# Best test-structure size for pass-fail defect density

## Statement

Test $N$ independent structures, each with critical area $A$, and record only pass or fail. Let the faults per structure follow a Poisson law with mean $L=DA$, where $D$ is the defect density. If $K$ structures pass, the density estimate is

$$\hat D=-\frac{1}{A}\ln\frac{K}{N},$$

and its relative variance, to leading order in $1/N$ at fixed $L$, is

$$\frac{\operatorname{Var}\hat D}{D^2}\simeq\frac{V(L)}{N},\qquad V(L)=\frac{e^{L}-1}{L^{2}}.$$

At fixed $N$, with the area free, $V$ has a single minimum at

$$L^*=2+W_0(-2e^{-2}),$$

where $W_0$ is the principal branch of the Lambert function. Numerically $L^*$ = 1.594, which corresponds to a yield of 20.3 percent.

The area in $L$ is the critical area. If a layout has drawn area $S$ and critical area $A=\kappa S$, the best drawn area is $S^*=L^*/(\kappa D)$.

## Setting

The model is a FinFET short loop with large contact arrays. An array passes if every one of its contacts conducts.

- Contacts are circles of assumed diameter $w$ = 20 nm on a square grid of assumed pitch $p$ = 60 nm. The drawn area is $S=np^2$ for $n$ contacts.
- Defects are opaque discs, placed as a Poisson process. A disc opens a contact if it covers the contact completely, and there is no other cause of failure.
- Disc diameters $x$ run from $w$ to $w+p$, with an assumed probability density proportional to $x^{-3}$. They are independent of position.
- $D$ counts all discs in this size range, whether or not they hit a contact. Its assumed value, taken as known from inspection, is 10000 cm$^{-2}$.
- The plan allows $N$ = 200 arrays.

## Wrong attempt: drawn area used as critical area

**This attempt is wrong. Its answer must not be used.**

1. The best mean number of faults per array is $L^*$ = 1.594.
2. The array occupies the area $S$, so $L=DS$.
3. Hence $S=L^*/D$ = 0.0159 mm$^2$, or 4.43 × 10⁶ contacts.
4. The expected yield is 20.3 percent, and the relative standard error of the density is $\sqrt{V(L^*)/N}$ = 8.79 percent.

## Symptom

Line 4 predicts 40.6 passing arrays, with a binomial standard deviation of 5.69. Suppose that the test returns 183 passes out of 200, a made-up reading. This lies 25.0 standard deviations above the prediction.

The density gives the same warning. Dividing $-\ln(K/N)$ by the drawn area yields 557 cm$^{-2}$, against the 10000 cm$^{-2}$ that entered the plan.

## Faulty line

Line 2 is at fault. It counts every disc that lands on the array as a fault, although a disc that leaves part of each contact uncovered opens none. The correct line is $L=D\kappa S$.

## Mended derivation

**Critical area.** A disc of diameter $x$ covers a contact if their centres are at most $(x-w)/2$ apart. The critical region of one contact is therefore a circle of area $\pi(x-w)^2/4$. Since $x-w\le p$, this circle fits inside the contact's own grid cell, so the regions do not overlap and their areas add.

With $r=1+p/w$, the normalised size density is

$$f(x)=\frac{2w^2}{(1-r^{-2})\,x^3},\qquad w\le x\le rw.$$

The mean critical area per contact is

$$a=\int_w^{rw}\frac{\pi}{4}(x-w)^2f(x)\,dx
=\frac{\pi w^2}{2(1-r^{-2})}\left[\ln r-\frac32+\frac2r-\frac1{2r^2}\right].$$

This gives $a$ = 238 nm$^2$ and $\kappa=a/p^2$ = 0.0661.

**Yield.** The number $j$ of discs on an array is Poisson with mean $u=DS$. Each disc independently misses all critical regions with probability $1-\kappa$. Thus

$$Y=\sum_{j=0}^{\infty}e^{-u}\frac{u^j}{j!}(1-\kappa)^j=e^{-\kappa u}=e^{-D\kappa S}.$$

This is $e^{-L}$ with $L=DA$ and $A=\kappa S$.

**Variance.** The passing fraction $K/N$ has mean $Y$ and variance $Y(1-Y)/N$. Since $D=-\ln Y/A$, we have $dD/dY=-1/(AY)$. The delta method gives

$$\operatorname{Var}\hat D\simeq\frac{1}{A^2Y^2}\,\frac{Y(1-Y)}{N}=\frac{e^{L}-1}{NA^2}.$$

Division by $D^2$ gives $V(L)/N$. This is the variance of the limiting normal law for large $N$. At finite $N$ the outcome $K=0$ has positive probability and makes $\hat D$ infinite, so the estimate has no finite variance unless that outcome is excluded.

**Minimum.** Differentiation gives

$$V'(L)=\frac{g(L)}{L^3},\qquad g(L)=Le^L-2(e^L-1).$$

Here $g(0)=0$ and $g'(L)=(L-1)e^L$. So $g$ falls from zero until $L=1$, then rises without bound. It has one positive zero, where $V'$ changes from negative to positive, and this is the global minimum of $V$ for $L>0$.

The condition $g=0$ reads $L=2(1-e^{-L})$. With $v=L-2$ it becomes $ve^v=-2e^{-2}$. The root $v=-2$ is the excluded point $L=0$; the other is $v=W_0(-2e^{-2})$. The yield at the minimum is $Y^*=1-L^*/2$, and $V(L^*)=1/[L^*(2-L^*)]$ = 1.54.

**Mended size.** Setting $D\kappa S=L^*$ gives $S^*$ = 0.241 mm$^2$, or 6.70 × 10⁷ contacts.

## Size of the error

The wrong array has $L=\kappa L^*$ instead of $L^*$. Its variance exceeds the minimum by the factor

$$R=\frac{V(\kappa L^*)}{V(L^*)}=\frac{e^{\kappa L^*}-1}{\kappa^2\,(e^{L^*}-1)}.$$

For the model arrays:

| Quantity | Drawn-area sizing (wrong) | Critical-area sizing |
|---|---|---|
| Drawn area, mm$^2$ | 0.0159 | 0.241 |
| Mean faults per array | 0.105 | 1.59 |
| Yield, percent | 90.0 | 20.3 |
| Relative standard error, percent | 22.4 | 8.79 |

The wrong array is too small by the factor $1/\kappa$ = 15.1. The variance factor is $R$ = 6.48, so 1300 arrays of the wrong size would be needed to match the precision of 200 arrays of the right size.

The wrong and the mended array sizes are compared on the curve of relative standard error against drawn area $S$, with $N$ = 200, $D$ = 10000 cm$^{-2}$ and $\kappa$ = 0.0661 held fixed. The mended size sits at the minimum, at 8.79 percent, while the wrong size lies far up the small-area side, at 22.4 percent.

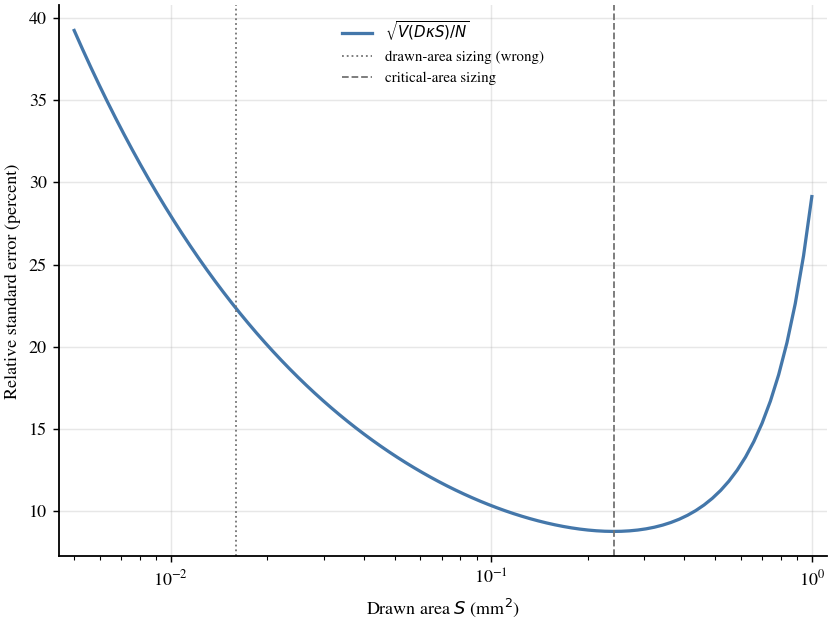

The slip also biases the density: division by $S$ instead of $\kappa S$ estimates $\kappa D$. For the made-up reading, the mended divisor changes 557 cm$^{-2}$ to 8430 cm$^{-2}$. The latter agrees with the assumed 10000 cm$^{-2}$ within one standard error of the wrong-sized array.

The two errors can separate. If the planning density comes from earlier pass-fail arrays of the same layout and was itself computed with drawn area, it estimates $D'=\kappa D$. Then $L^*/D'=L^*/(\kappa D)$ is the right size, and the yield gives no warning. The reported density is still too low by the factor $\kappa$.